# Line density and quantum capacitance of a one-dimensional hole subband

A gate on a wire channel moves charge by shifting a subband edge relative to the Fermi level. The problems below derive the hole line density $n$ and the quantum capacitance $C_q$ per unit length, locate the peak of $C_q$, and apply both to a model germanium wire with a surrounding gate.

**Conventions and premises.**

- $\varepsilon$ is the hole energy, which increases downward on the electron energy scale. The subband has its minimum hole energy at $\varepsilon_1$, and $\mu$ is the Fermi level on the same scale.
- The reduced Fermi level is $\eta=(\mu-\varepsilon_1)/kT$. In electron energies, with $E_1$ the subband top, this is $\eta=(E_1-E_F)/kT$. For an electron subband with bottom $E_1$ it would be $\eta=(E_F-E_1)/kT$, and all formulas below keep their form.
- Each subband is twofold spin degenerate. This factor 2 is written out separately, and $g$ counts the further degeneracy, so a single subband has $g=1$.
- The subband is parabolic with mass $m$, the wire is long enough for a continuous wave number $k$, and the holes are in equilibrium at temperature $T$.
- $q>0$ is the elementary charge.
- The normalised Fermi integral is, for $j>-1$,

$$F_j(\eta)=\frac{1}{\Gamma(j+1)}\int_0^\infty\frac{x^j\,dx}{1+e^{x-\eta}} .$$

## Problem 1: Density of states

**Task.** Find the number of hole states per unit length and unit energy.

**Solution.** The dispersion is $\varepsilon=\varepsilon_1+\hbar^2k^2/2m$. Per unit length, an interval $dk$ holds $2g\,dk/2\pi$ states. Each energy above $\varepsilon_1$ occurs at $+k$ and at $-k$, which gives another factor 2:

$$D(\varepsilon)=2\cdot\frac{2g}{2\pi}\,\frac{dk}{d\varepsilon},\qquad k=\frac{\sqrt{2m(\varepsilon-\varepsilon_1)}}{\hbar}.$$

Differentiating $k$ yields

$$D(\varepsilon)=\frac{g}{\pi\hbar}\sqrt{\frac{2m}{\varepsilon-\varepsilon_1}},\qquad \varepsilon>\varepsilon_1 .$$

The density of states diverges at the subband edge as an inverse square root. This singularity is integrable, so the line density stays finite.

## Problem 2: Line density

**Task.** Fill these states with holes and express $n$ through a Fermi integral.

**Solution.** The hole occupation is $f=1/(1+e^{(\varepsilon-\mu)/kT})$. With $x=(\varepsilon-\varepsilon_1)/kT$,

$$n=\int_{\varepsilon_1}^\infty D f\,d\varepsilon=\frac{g}{\pi\hbar}\sqrt{2mkT}\int_0^\infty\frac{x^{-1/2}\,dx}{1+e^{x-\eta}} .$$

The integral equals $\Gamma(1/2)\,F_{-1/2}(\eta)=\sqrt{\pi}\,F_{-1/2}(\eta)$. Therefore

$$\boxed{\,n=\frac{g}{\hbar}\sqrt{\frac{2mkT}{\pi}}\;F_{-1/2}(\eta)\,}$$

If $g$ were redefined to include spin, the right-hand side would have to be divided by 2.

## Problem 3: Quantum capacitance

**Task.** Find $C_q=q^2\,\partial n/\partial\mu$ at fixed $\varepsilon_1$ and $T$.

**Solution.** Since $\partial\eta/\partial\mu=1/kT$, the derivative of $F_{-1/2}$ is needed. The defining integral for $j=-3/2$ diverges at $x=0$, so $F_{-3/2}$ is defined by the derivative, $F_{-3/2}=dF_{-1/2}/d\eta$. Differentiating under the integral gives

$$F_{-3/2}(\eta)=\frac{1}{\sqrt\pi}\int_0^\infty x^{-1/2}L(x-\eta)\,dx,\qquad L(w)=\frac{1}{4\cosh^2(w/2)} .$$

The result is

$$\boxed{\,C_q=\frac{q^2g}{\hbar}\sqrt{\frac{2m}{\pi kT}}\;F_{-3/2}(\eta)\,}$$

The same integral can be read as $C_q=q^2\int D\,(-\partial f/\partial\varepsilon)\,d\varepsilon$, a thermal average of the density of states. For $\mu>\varepsilon_1$ and $T\to0$ the weight $-\partial f/\partial\varepsilon$ contracts to a delta function at $\mu$, and $C_q\to q^2D(\mu)$. At finite temperature the average replaces the edge singularity by a finite peak.

## Problem 4: The thermally rounded peak

**Task.** Show that $C_q$ has a single peak as a function of $\eta$, locate it, and find how its height depends on $m$ and $T$.

**Solution.** First consider the two ends.

- For $\eta\to-\infty$, the bound $L(x-\eta)\le e^{\eta-x}$ gives $F_{-3/2}\le e^\eta\to0$.
- For $\eta\to+\infty$, split the integral at $x=\eta/2$. Below the split, $L\le e^{-\eta/2}$ and the integral is at most $\sqrt{2\eta}\,e^{-\eta/2}$. Above it, $x^{-1/2}\le\sqrt{2/\eta}$ and $L$ integrates to at most 1. Both parts vanish.

A positive continuous function that vanishes at both ends has a maximum. To count its stationary points, differentiate and integrate by parts, using that $L$ is even:

$$\frac{dF_{-3/2}}{d\eta}=\frac{1}{2\sqrt\pi}\int_0^\infty x^{-3/2}\,\bigl[L(\eta)-L(x-\eta)\bigr]dx .$$

Divide by $L(\eta)>0$. The bracket becomes $1-L(x-\eta)/L(\eta)$, and

$$\frac{\partial}{\partial\eta}\ln\frac{L(x-\eta)}{L(\eta)}=\tanh\frac{\eta}{2}-\tanh\frac{\eta-x}{2}>0\quad(x>0).$$

The divided derivative thus decreases strictly with $\eta$ and has at most one zero. The maximum supplies that zero, so there is one peak.

Its position follows from setting the derivative to zero numerically: $\eta^*=$ 1.11, with $F_{-3/2}(\eta^*)=$ 0.446. The peak lies above the subband edge. Both values are pure numbers, independent of $m$ and $T$, and hence

$$C_{q,\max}=\frac{q^2g}{\hbar}\sqrt{\frac{2m}{\pi kT}}\;F_{-3/2}(\eta^*)\;\propto\; g\sqrt{\frac{m}{T}} .$$

Doubling the mass and halving the temperature doubles the peak. The line density at the peak varies differently, as $g\sqrt{mT}$.

## Problem 5: From quantum capacitance to gate capacitance

**Task.** A gate surrounds a cylindrical wire of radius $R$, separated from it by an oxide of thickness $t$. Model the hole charge as a thin shell of radius $r_c<R$, and let the subband edge shift rigidly with the shell potential. No other charge varies with gate voltage, and the source contact fixes $\mu$. Find the gate capacitance per unit length.

**Solution.** By Gauss's law the radial field outside the shell is $qn/(2\pi\epsilon_0\epsilon_r r)$. Integrating it through the semiconductor, with relative permittivity $\epsilon_s$, and the oxide, with $\epsilon_{ox}$, gives a voltage $qn/C_g$ with

$$C_g=\frac{2\pi\epsilon_0}{\dfrac{1}{\epsilon_s}\ln\dfrac{R}{r_c}+\dfrac{1}{\epsilon_{ox}}\ln\dfrac{R+t}{R}} .$$

Let $\psi$ be the lowering of the shell potential from the value at which $\varepsilon_1=\mu$, so that $\eta=q\psi/kT$. Let $V$ be the lowering of the gate voltage from the value that would produce this alignment without hole charge. Then

$$V=\psi+\frac{qn}{C_g}.$$

Because $d(qn)/d\psi=C_q$, differentiation gives a series connection:

$$C=\frac{d(qn)}{dV}=\frac{C_gC_q}{C_g+C_q},\qquad \frac{d\psi}{dV}=\frac{C_g}{C_g+C_q}.$$

## Problem 6: Germanium wire with one hole subband

**Task.** Evaluate the capacitances at 300 K for $R=$ 4 nm and $t=$ 2 nm. One hole subband is occupied, so $g=1$. The model assumes a hole mass of 0.2 free-electron masses, a shell radius $r_c=$ 2.5 nm and an oxide relative permittivity of 20. For the germanium it assumes the bulk static relative permittivity, 16.2 at 300 K (compiled value, Ioffe Institute).

**Solution.** The electrostatic part is $C_g=$ 1.13 × 10⁻⁹ F/m. The prefactors in the two boxed formulas are

- for the line density, 2.08 × 10⁶ cm⁻¹;
- for the quantum capacitance, 1.29 × 10⁻⁹ F/m.

Multiplying them by the Fermi integrals, and connecting $C_q$ in series with $C_g$, gives:

| $\eta$ | $n$ (cm⁻¹) | $C_q$ (F/m) | $C$ (F/m) |
|---|---|---|---|
| −2 | 2.57 × 10⁵ | 1.46 × 10⁻¹⁰ | 1.29 × 10⁻¹⁰ |
| 1.11 (peak) | 2.24 × 10⁶ | 5.75 × 10⁻¹⁰ | 3.81 × 10⁻¹⁰ |
| 6 | 5.67 × 10⁶ | 3.10 × 10⁻¹⁰ | 2.43 × 10⁻¹⁰ |

The peak is reached at $V=$ 60.4 mV. Even there $C_q$ is smaller than $C_g$, so more than half of a small gate voltage step goes into moving the subband edge: $d\psi/dV=$ 66.3 %.

Since $C_q$ is largest at the peak and $C$ increases with $C_q$ at fixed $C_g$, the gate capacitance of this model has its maximum at the same $\eta^*$. Making the oxide thinner raises $C_g$, but $C$ remains below $C_{q,\max}$. Within the one-subband model, that ceiling rises with a larger hole mass or a lower temperature, as $\sqrt{m/T}$.

The reduced Fermi level $\eta$ is varied in the figure, which shows $C_q$ and $C$ for the germanium wire at 300 K, with $g=1$, a hole mass of 0.2 free-electron masses, $R=$ 4 nm, $t=$ 2 nm, $r_c=$ 2.5 nm and the permittivities of the task held fixed. Both curves peak at $\eta^*=$ 1.11 and fall more slowly above the peak than below it. The series connection with $C_g$ keeps $C$ below $C_q$ and flattens the peak.

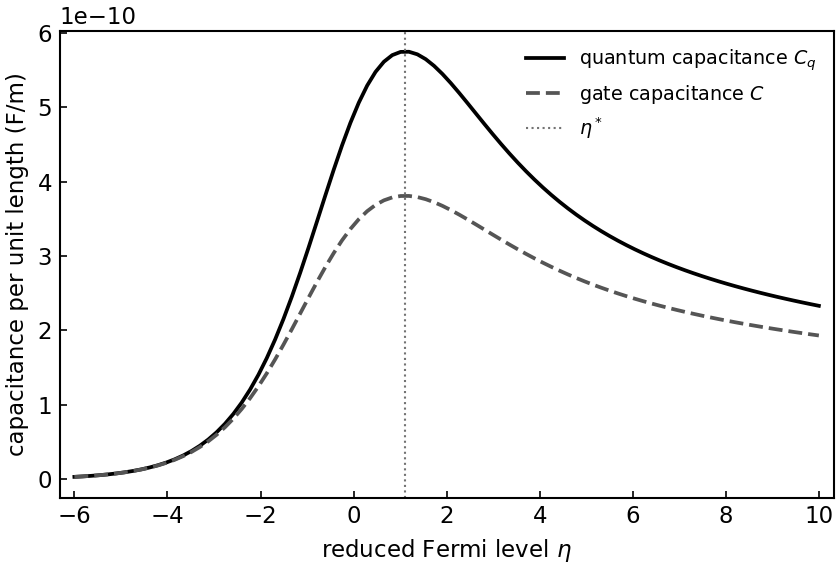

